## Band-to-band leakage under strain-induced gap narrowing

Strain that narrows the band gap at the drain edge of a transistor lowers and shortens the barrier between the valence and conduction bands. The tunnelling rate depends exponentially on that barrier, so a small fractional gap change is multiplied in the exponent by a factor that is large when the field is far below the characteristic field $F_0$ defined below. The derivation below finds this factor and shows how it depends on what strain does to the tunnelling mass.

### Premises and conventions

1. The charge $q$ is positive, and the electron carries $-q$. The field has magnitude $F$, and the $x$ axis points along the force on an electron, so that $\hbar\,dk_x/dt=qF$.
2. The field is uniform in the region considered and is held fixed when strain is applied.
3. Tunnelling is direct: no phonon takes part, and the transverse wave vector $\mathbf k_\perp=(k_y,k_z)$ is conserved. The gap $E_g$ is therefore the direct gap.
4. One valence and one conduction band, each with two spin states, are described by the isotropic two-band Hamiltonian
$$H=\hbar v\,(\alpha_xk_x+\alpha_yk_y+\alpha_zk_z)+\frac{E_g}{2}\,\beta .$$
The four matrices are Hermitian, square to one and anticommute with each other. The velocity $v$ measures the interband momentum matrix element. Transverse wave vectors are continuous.
5. Valence states are filled and conduction states are empty.
6. Strain is uniform and enters through $E_g$ and $v$. It reduces the gap from $E_g$ to $E_g-\delta E$, with $0<\delta E<E_g$. The fractional reduction is $x=\delta E/E_g$.

Leakage means the number $G$ of electron–hole pairs generated per volume and time. For a region of fixed volume the leakage current is $q$ times $G$ times that volume, so strain changes current and $G$ by the same ratio.

### Dispersion and tunnelling mass

Because the matrices anticommute, squaring $H$ gives
$$E_\pm=\pm\sqrt{\frac{E_g^2}{4}+\hbar^2v^2k^2}.$$
The separation of the bands, expanded to second order in $k$, is
$$E_+-E_-=E_g+\frac{2\hbar^2v^2k^2}{E_g}.$$
The reduced mass $m_r$ is defined by writing the second term as $\hbar^2k^2/(2m_r)$. Hence
$$m_r=\frac{E_g}{4v^2}.$$
If strain leaves $v$ unchanged, the mass scales with the gap. If strain leaves $m_r$ unchanged, $v$ must scale as $E_g^{1/2}$.

### Probability of an interband transition

At fixed $\mathbf k_\perp$, collect the terms of $H$ that do not contain $k_x$:
$$M=\frac{E_g}{2}\beta+\hbar v(\alpha_yk_y+\alpha_zk_z).$$
Anticommutation gives
$$M^2=\Delta_\perp^2,\qquad \Delta_\perp^2=\frac{E_g^2}{4}+\hbar^2v^2k_\perp^2,\qquad \alpha_xM+M\alpha_x=0 .$$
Thus $\alpha_x$ and $M/\Delta_\perp$ obey the algebra of two Pauli matrices, $\tau_x$ and $\tau_z$. Every representation of that algebra is a sum of two-dimensional ones, so the four-dimensional problem splits into two identical two-level problems, one for each spin state.

With the time origin at $k_x=0$, the acceleration law gives $\hbar k_x=qFt$. Each two-level problem is then
$$i\hbar\frac{d\psi}{dt}=\left(vqFt\,\tau_x+\Delta_\perp\tau_z\right)\psi .$$

The Landau–Zener theorem concerns the Hamiltonian $\tfrac12\lambda t\,\tau_x+J\tau_z$ with constant $\lambda>0$ and $J$, followed from $t\to-\infty$ to $t\to+\infty$. A state that starts in an eigenvector of $\tau_x$ ends in the same eigenvector with probability $\exp[-2\pi J^2/(\hbar\lambda)]$. Here $\lambda=2vqF$ and $J=\Delta_\perp$.

The eigenvector with $\tau_x=+1$ has energy $vqFt$ at large $|t|$. It belongs to the valence band at early times and to the conduction band at late times. Remaining in it is therefore an interband transition, with probability
$$P(k_\perp)=\exp\left(-\frac{\pi\Delta_\perp^2}{\hbar vqF}\right).$$

The same exponent follows from the decay of the wave inside the gap. In the potential energy $-qFx'$, where $x'$ is position, a state of total energy zero has local band energy $qFx'$. Between the turning points $x'=\pm\Delta_\perp/(qF)$ its wave number is imaginary, $k_x=i\kappa$, with
$$\kappa=\frac{\sqrt{\Delta_\perp^2-(qFx')^2}}{\hbar v}.$$
The integral is the area of a half ellipse:
$$2\int_{-\Delta_\perp/(qF)}^{\Delta_\perp/(qF)}\kappa\,dx'=\frac{\pi\Delta_\perp^2}{\hbar vqF}.$$
At $k_\perp=0$ the turning points are a distance $E_g/(qF)$ apart.

### Generation rate

Inserting $\Delta_\perp^2$ separates the exponent into two parts:
$$P(k_\perp)=e^{-F_0/F}\exp\left(-\frac{\pi\hbar v k_\perp^2}{qF}\right),$$
where the characteristic field is
$$F_0=\frac{\pi E_g^2}{4q\hbar v}=\frac{\pi E_g\sqrt{m_rE_g}}{2q\hbar}.$$
The second form follows from $v=\sqrt{E_g/(4m_r)}$. The factor $e^{-F_0/F}$ is the Kane tunnelling factor.

Including spin, there are $2/(2\pi)^3$ valence states per unit volume of real space and of $k$ space. They cross the plane $k_x=0$ at the rate $qF/\hbar$, and each crossing yields a pair with probability $P$. Therefore
$$G=\frac{2}{(2\pi)^3}\frac{qF}{\hbar}\int P(k_\perp)\,d^2k_\perp .$$
The Gaussian integral is
$$\int_0^\infty 2\pi k_\perp\exp\left(-\frac{\pi\hbar vk_\perp^2}{qF}\right)dk_\perp=\frac{qF}{\hbar v},$$
and so
$$G=\frac{q^2F^2}{4\pi^3\hbar^2v}\,e^{-F_0/F}.$$

### Dependence on the gap

Let the reduced mass follow the power law $m_r\propto E_g^{\,s}$ under strain, with $-1\le s\le1$. The characteristic field then scales as
$$F_0\propto m_r^{1/2}E_g^{3/2}\propto E_g^{\,p},\qquad p=\frac{3+s}{2}.$$
The two cases introduced above are:

- fixed tunnelling mass: $s=0$ and $p=3/2$;
- fixed interband velocity, with mass proportional to the gap: $s=1$ and $p=2$.

The prefactor of $G$ also depends on the gap, through $1/v$. Since $v\propto(E_g/m_r)^{1/2}\propto E_g^{(1-s)/2}$ and $(1-s)/2=2-p$, the prefactor scales as $E_g^{\,p-2}$.

Let $F_0$ denote the unstrained value, and set $f=F_0/F$. Strain replaces $E_g$ by $(1-x)E_g$, so the ratio of strained to unstrained generation rates is
$$\frac{G'}{G}=(1-x)^{p-2}\exp\left\{f\left[1-(1-x)^p\right]\right\}.$$
This follows from the premises without assuming that $x$ is small. For $p=2$ the prefactor does not change.

### The small-reduction law and its conditions

Taylor's theorem with remainder gives, for some $\theta$ between 0 and 1,
$$1-(1-x)^p=px-\frac{p(p-1)}{2}x^2(1-\theta x)^{p-2}.$$
Since $1\le p\le2$, the remainder satisfies
$$0\le px-\left[1-(1-x)^p\right]\le\frac{p(p-1)}{2}x^2(1-x)^{p-2}.$$
The prefactor contributes $-(2-p)\ln(1-x)$ to the logarithm of the ratio. This contribution lies between zero and $(2-p)x/(1-x)$.

Both corrections can be dropped when
$$f\,\frac{p(p-1)}{2}x^2(1-x)^{p-2}\ll1\qquad\text{and}\qquad(2-p)\frac{x}{1-x}\ll1 .$$
The leakage amplification is then
$$\boxed{\frac{G'}{G}\simeq\exp\left(p\,\frac{F_0}{F}\,\frac{\delta E}{E_g}\right)}$$
with $p=3/2$ at fixed mass and $p=2$ when the mass scales with the gap.

The first condition contains the product $fx^2$. A small $x$ is therefore not sufficient when $f$ is large. The product $fx$ may be of order one, and this is why the exponential is kept instead of being expanded.

Two consequences follow.

**Role of the mass.** At the same initial $F_0$, the small-reduction law for $p=2$ exceeds that for $p=3/2$ by the factor $\exp(fx/2)$. This factor comes from the reduction of the tunnelling mass.

**Compensation by the field.** The Kane factor returns to its unstrained value if the field is lowered to $F'=(1-x)^pF$, because $F_0$ has fallen by the same factor. The prefactor contains $F^2$, so the generation rate then becomes $(1-x)^{3p-2}G$, which is below $G$.

### Numerical illustration: drain edge of a strained Ge p-type nanosheet

The direct gap of Ge is $E_g$ = 0.8 eV at room temperature (compiled values, Waroquiers 2013). The reduced mass of the model is assumed to be 0.02 $m_e$, where $m_e$ is the free-electron mass. The field at the drain edge is set to $F$ = 0.05 V/nm.

Strain of magnitude $\varepsilon$ = 0.01 is taken to narrow the gap linearly, $\delta E=D\varepsilon$, with an assumed coefficient $D$ = 4 eV for the chosen loading. This gives
$$\delta E=D\varepsilon,\qquad x=\frac{D\varepsilon}{E_g},$$
with values $\delta E$ = 40 meV and $x$ = 0.0500.

The mass relation gives $v$ = 1.33 × 10⁶ m/s. The characteristic field is $F_0$ = 0.576 V/nm, hence $F_0/F$ = 11.5. The turning points at $k_\perp=0$ are 16 nm apart, and the model takes the field as uniform over this distance.

| Quantity | Fixed mass, $p=3/2$ | Mass proportional to gap, $p=2$ |
|---|---:|---:|
| First-order exponent $pfx$ | 0.864 | 1.15 |
| Amplification, small-reduction law | 2.37 | 3.16 |
| Ratio of Kane factors, full gap dependence | 2.35 | 3.07 |
| Ratio $G'/G$, including prefactor | 2.41 | 3.07 |
| Upper bound on the dropped exponent correction | 0.0111 | 0.0288 |
| Field reduction restoring the Kane factor (percent) | 7.41 | 9.75 |

At fixed mass the prefactor raises the logarithm of the ratio by 0.0256. This outweighs the dropped exponent correction, so the full ratio lies slightly above the small-reduction law. For $p=2$ the prefactor is unchanged, and the full ratio lies below that law.

How far can the gap shrink before the small-reduction law misjudges the leakage? The plot compares the law with the full ratio $G'/G$ for both mass cases as $x$ varies, with the unstrained $F_0/F$ held at 11.5. The curves nearly coincide at the reduction of the example, but at the right edge the law is too high by a factor of 1.3 at fixed mass and 2.8 when the mass scales with the gap.

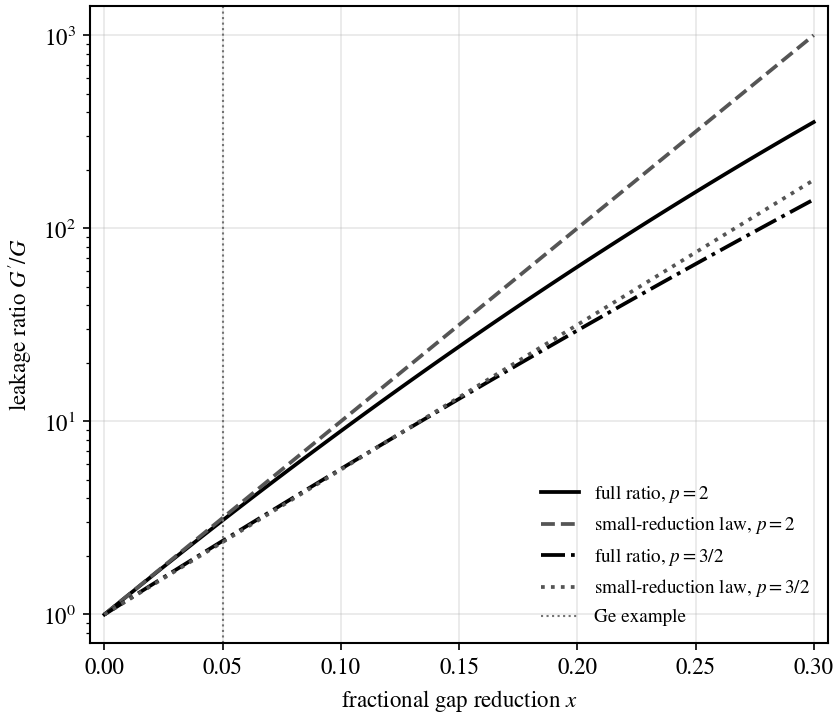

For this model, a gap reduction of 5 percent multiplies the direct band-to-band leakage by 2.41 at fixed mass and by 3.07 when the mass scales with the gap.